# Ionised-impurity scattering in a nonparabolic Kane band

## What I want to show

My test case is a model of Si-doped In$_y$Ga$_{1-y}$As with $y$ = 0.53 and a donor density of 3 × 10¹⁹ cm⁻³. I want the momentum relaxation rate of a conduction electron whose energy $E>0$, counted from the band edge, obeys

$$E(1+\alpha E)=\frac{\hbar^2k^2}{2m}.$$

Here $m$ is the band-edge mass. I use SI units, with $e>0$ and $\varepsilon$ the absolute static permittivity. The ions have density $N$, charge $Ze$ and the screened potential energy

$$V(r)=-\frac{Ze^2}{4\pi\varepsilon r}\,e^{-q_s r}.$$

The claim is

$$\boxed{\frac1\tau=\frac{NZ^2e^4\,m(E)}{8\pi\varepsilon^2\hbar^3k^3}\,L,\qquad L=\int_0^1\frac{x(1-\beta x)^2}{(x+1/b)^2}\,dx}$$

with

$$m(E)=m(1+2\alpha E),\qquad \beta=\frac{2\alpha E}{1+2\alpha E},\qquad b=\frac{4k^2}{q_s^2}.$$

The variable $x=(1-\cos\theta)/2$ encodes the scattering angle $\theta$. An elastic collision transfers the wavevector $\mathbf q=\mathbf k'-\mathbf k$ with $q^2=4k^2x$.

## Shared starting point

I take one s orbital and three p orbitals per spin, leave out spin-orbit coupling, and place the p level at $-E_g$. With suitable orbital phases the Hamiltonian acts on $(s,\mathbf p)$ as

$$H(\mathbf k)=\begin{pmatrix}0&P\mathbf k^{T}\\P\mathbf k&-E_g\mathbf 1\end{pmatrix}.$$

Its conduction band satisfies $E(E+E_g)=P^2k^2$. This is the stated dispersion if $\alpha=1/E_g$ and $P^2=\hbar^2E_g/(2m)$. Differentiating the dispersion gives the speed

$$v=\frac1\hbar\frac{dE}{dk}=\frac{\hbar k}{m(E)}.$$

The Fourier transform of the potential follows from the angular integral and then the radial one:

$$\tilde V(q)=-\frac{Ze^2}{\varepsilon q}\int_0^\infty e^{-q_sr}\sin(qr)\,dr=-\frac{Ze^2}{\varepsilon(q^2+q_s^2)}.$$

On the energy shell this becomes

$$|\tilde V|^2=\frac{Z^2e^4}{16\varepsilon^2k^4(x+1/b)^2}.$$

## Route 1: golden rule and Boltzmann equation

**Eigenvectors.** I write the normalised conduction state as $u_{\mathbf k}=(a,\,c\,\hat{\mathbf k})$. The lower rows of $Hu=Eu$ give $c=Pka/(E+E_g)$, so $c^2/a^2=E/(E+E_g)$. With $a^2+c^2=1$,

$$a^2=\frac{1+\alpha E}{1+2\alpha E},\qquad c^2=\frac{\alpha E}{1+2\alpha E}.$$

The overlap of two states on the same energy shell is therefore

$$u_{\mathbf k'}\cdot u_{\mathbf k}=a^2+c^2\cos\theta=1-2c^2x=1-\beta x.$$

**Transition rate.** In a volume $\mathcal V$ the ions at positions $\mathbf R_j$ contribute the factor $\sum_j e^{-i\mathbf q\cdot\mathbf R_j}$ to the matrix element. For independent random positions and $\mathbf q\neq0$, its mean square is $N\mathcal V$. Fermi's golden rule then gives

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\frac{N}{\mathcal V}|\tilde V(q)|^2(1-\beta x)^2\,\delta(E'-E).$$

**Collision term.** This $W$ is symmetric in $\mathbf k$ and $\mathbf k'$, so the products of two occupations cancel between scattering in and scattering out. What remains is

$$C[f]=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,[f(\mathbf k')-f(\mathbf k)].$$

A weak uniform electric field $\mathbf F$ produces a deviation of the form $f_1=\chi(E)\,\hat{\mathbf k}\cdot\mathbf F$. When I average $\hat{\mathbf k}'\cdot\mathbf F$ over the azimuth around $\mathbf k$, I get $\cos\theta\,\hat{\mathbf k}\cdot\mathbf F$. Hence $C[f_1]=-f_1/\tau$, with

$$\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta).$$

**Sum over final states.** Spin is conserved, so I count one spin. The radial measure is $k'^2dk'=k'm(E')\,dE'/\hbar^2$, which gives

$$\frac1\tau=\frac{Nk\,m(E)}{4\pi^2\hbar^3}\int d\Omega\,(1-\cos\theta)\,|\tilde V|^2(1-\beta x)^2.$$

After the azimuthal integral $d\Omega$ becomes $4\pi\,dx$, and $1-\cos\theta=2x$. Therefore

$$\frac1\tau=\frac{Nk\,m(E)}{4\pi^2\hbar^3}\cdot8\pi\cdot\frac{Z^2e^4}{16\varepsilon^2k^4}\,L=\frac{NZ^2e^4m(E)}{8\pi\varepsilon^2\hbar^3k^3}\,L.$$

## Route 2: scattered wave and momentum balance

Now I use neither the golden rule nor an overlap of eigenvectors. I solve for the wave leaving one ion and read the loss of momentum from its flux.

**First-order wave equation.** With $\mathbf k\to-i\nabla$, the incident wave is $s_0e^{i\mathbf k\cdot\mathbf r}$, accompanied by $\mathbf p_0=P\mathbf k\,s_0/(E+E_g)$ times the same exponential. To first order in $V$ the scattered parts obey

$$Es_1+iP\nabla\cdot\mathbf p_1=Vs_0e^{i\mathbf k\cdot\mathbf r},$$

$$(E+E_g)\mathbf p_1+iP\nabla s_1=V\mathbf p_0e^{i\mathbf k\cdot\mathbf r}.$$

I solve the second equation for $\mathbf p_1$ and insert it in the first. Multiplying by $(E+E_g)/P^2$ leaves a scalar Helmholtz equation:

$$(\nabla^2+k^2)s_1=\frac{(E+E_g)Vs_0e^{i\mathbf k\cdot\mathbf r}-iP\nabla\cdot(V\mathbf p_0e^{i\mathbf k\cdot\mathbf r})}{P^2}.$$

**Far field.** The outgoing Green function of $\nabla^2+k^2$ is $-e^{ikr}/(4\pi r)$. Far from the ion, in the direction $\hat{\mathbf r}$, I set $\mathbf k'=k\hat{\mathbf r}$. The solution is then $-e^{ikr}/(4\pi r)$ times the Fourier component of the source at $\mathbf k'$. Integration by parts turns $\nabla\cdot$ into $i\mathbf k'\cdot$. The surface terms vanish, at large $r$ by the exponential decay and at the origin because $r^2V\to0$. The component is

$$\frac{\tilde V(q)s_0}{P^2}\left[E+E_g+\frac{P^2k^2\cos\theta}{E+E_g}\right]=\frac{\tilde V(q)s_0}{P^2}\,[E+E_g+E\cos\theta].$$

The bracket equals $(2E+E_g)(1-\beta x)$, and $(2E+E_g)/P^2=2m(E)/\hbar^2$. So $s_1\to s_0\,f(\theta)\,e^{ikr}/r$, with

$$f(\theta)=-\frac{m(E)}{2\pi\hbar^2}\,\tilde V(q)\,(1-\beta x).$$

The factor $1-\beta x$ has come from the wave equation itself: the p part of the incident wave drives the outgoing s part through a divergence.

**Flux.** The time-dependent equation conserves $|s|^2+|\mathbf p|^2$ with the current

$$\mathbf J=\frac{2P}{\hbar}\,\mathrm{Re}(s^*\mathbf p).$$

Outside the potential, to leading order in $1/r$, $\mathbf p_1=P\mathbf k's_1/(E+E_g)$. This is the same ratio of p to s as in the incident wave. The ratio of scattered to incident flux therefore gives $d\sigma/d\Omega=|f|^2$.

**Momentum balance.** Electrons of wavevector $\mathbf k$ meet independent ions at the rate $Nv\,d\sigma$. Averaged over azimuth, a deflection by $\theta$ replaces $\mathbf k$ by $\mathbf k\cos\theta$. The total wavevector $\mathbf K$ of the electrons on the shell then decays as

$$\frac{d\mathbf K}{dt}=-Nv\sigma_{tr}\mathbf K,\qquad\sigma_{tr}=\int d\Omega\,(1-\cos\theta)|f|^2.$$

The angular integral gives

$$\sigma_{tr}=8\pi\,\frac{m(E)^2}{4\pi^2\hbar^4}\,\frac{Z^2e^4}{16\varepsilon^2k^4}\,L=\frac{Z^2e^4m(E)^2}{8\pi\varepsilon^2\hbar^4k^4}\,L.$$

Multiplying by $Nv=N\hbar k/m(E)$ removes one power of $m(E)$ and one of $k$, and the boxed rate returns.

## What each route assumes

Both routes use:

- the s-p Hamiltonian without spin-orbit coupling, free-electron terms or remote bands;
- a static potential that acts equally on the s and p envelopes;
- scattering to lowest order in $V$;
- independent ions and noninteracting electrons, apart from the screening in $V$.

Route 1 further assumes random ion positions, a golden-rule rate between Bloch states, and a uniform steady state linear in the field. Its blocking factors cancel because $W$ is symmetric.

Route 2 further assumes a region outside the potential where an outgoing wave can be identified, and successive collisions whose cross sections add. It follows the decay of wavevector without an applied field. Exclusion needs no separate factor here, because the mean occupations of noninteracting electrons evolve linearly.

## The integral in closed form

I substitute $u=x+1/b$ and write $g=1+\beta/b$, so that $1-\beta x=g-\beta u$. Integrating term by term from $1/b$ to $1+1/b$ gives

$$L=g\left(1+\frac{3\beta}{b}\right)\ln(1+b)-\frac{g^2b}{1+b}-2\beta g+\frac{\beta^2}{2}.$$

For $\beta=0$ this reduces to the Brooks–Herring form

$$L_0=\ln(1+b)-\frac{b}{1+b}.$$

Since $0<\beta<1$, the factor $(1-\beta x)^2$ is below one for $0<x\le1$. So $L<L_0$ at equal $b$: the overlap lengthens $\tau$.

## Numbers for the model layer

I assume a band-edge mass of 0.04 free-electron masses, $\alpha$ = 1.2 eV⁻¹ and a relative permittivity of 14. The results below belong to this model. I set $Z=1$, let every donor give one electron, and take zero temperature, so that $k_F=(3\pi^2N)^{1/3}$.

For the screening I use linearised Thomas–Fermi theory. A slowly varying potential energy $U$ changes the electron density by $-g(E_F)U$, where the density of states for both spins is $g(E_F)=k_Fm(E_F)/(\pi^2\hbar^2)$. Poisson's equation then gives

$$q_s^2=\frac{e^2k_Fm(E_F)}{\pi^2\hbar^2\varepsilon}.$$

| Quantity at the Fermi level | Value |
|---|---|
| $k_F$ | 0.961 nm⁻¹ |
| $E_F$ | 0.536 eV |
| $m(E_F)/m$ | 2.29 |
| $\beta$ | 0.563 |
| $b$ | 24.5 |
| $L$ | 1.54 |
| $L_0$ at the same $b$ | 2.28 |
| $1/\tau$ | 6.31 × 10¹² s⁻¹ |
| $\tau$ | 158 fs |

The overlap multiplies the rate by $L/L_0$ = 0.677. For exact backscattering, $x=1$, it multiplies the scattering probability by $(1-\beta)^2=(1+2\alpha E_F)^{-2}$ = 0.191.

For the mobility I insert $f_1$ in the current. At zero temperature the conductivity is

$$\sigma=e^2g(E_F)\frac{v_F^2}{3}\tau=\frac{Ne^2\tau}{m(E_F)}.$$

The mobility limited by these ions is thus $\mu=e\tau/m(E_F)$ = 3050 cm² V⁻¹ s⁻¹.

With $k_F^3=3\pi^2N$, the explicit density cancels from the rate:

$$\frac1\tau=\frac{e^4m(E_F)L}{24\pi^3\varepsilon^2\hbar^3}.$$

In this fully ionised, uncompensated model, doping thus enters the rate through $m(E_F)$ and $L$.

The relaxation rate $1/\tau$ at the Fermi level is plotted against the donor density, once with $L$ and once with $L_0$ at the same $b$, for zero temperature, $Z=1$, a band-edge mass of 0.04 free-electron masses, $\alpha$ = 1.2 eV⁻¹ and a relative permittivity of 14. Both curves rise with doping, but the one with the overlap rises more slowly, so the gap between them widens.

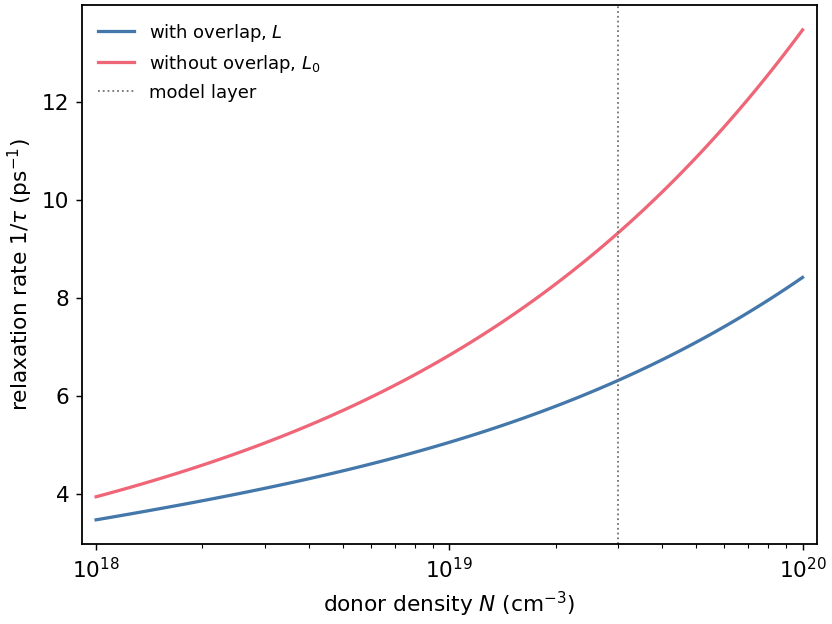

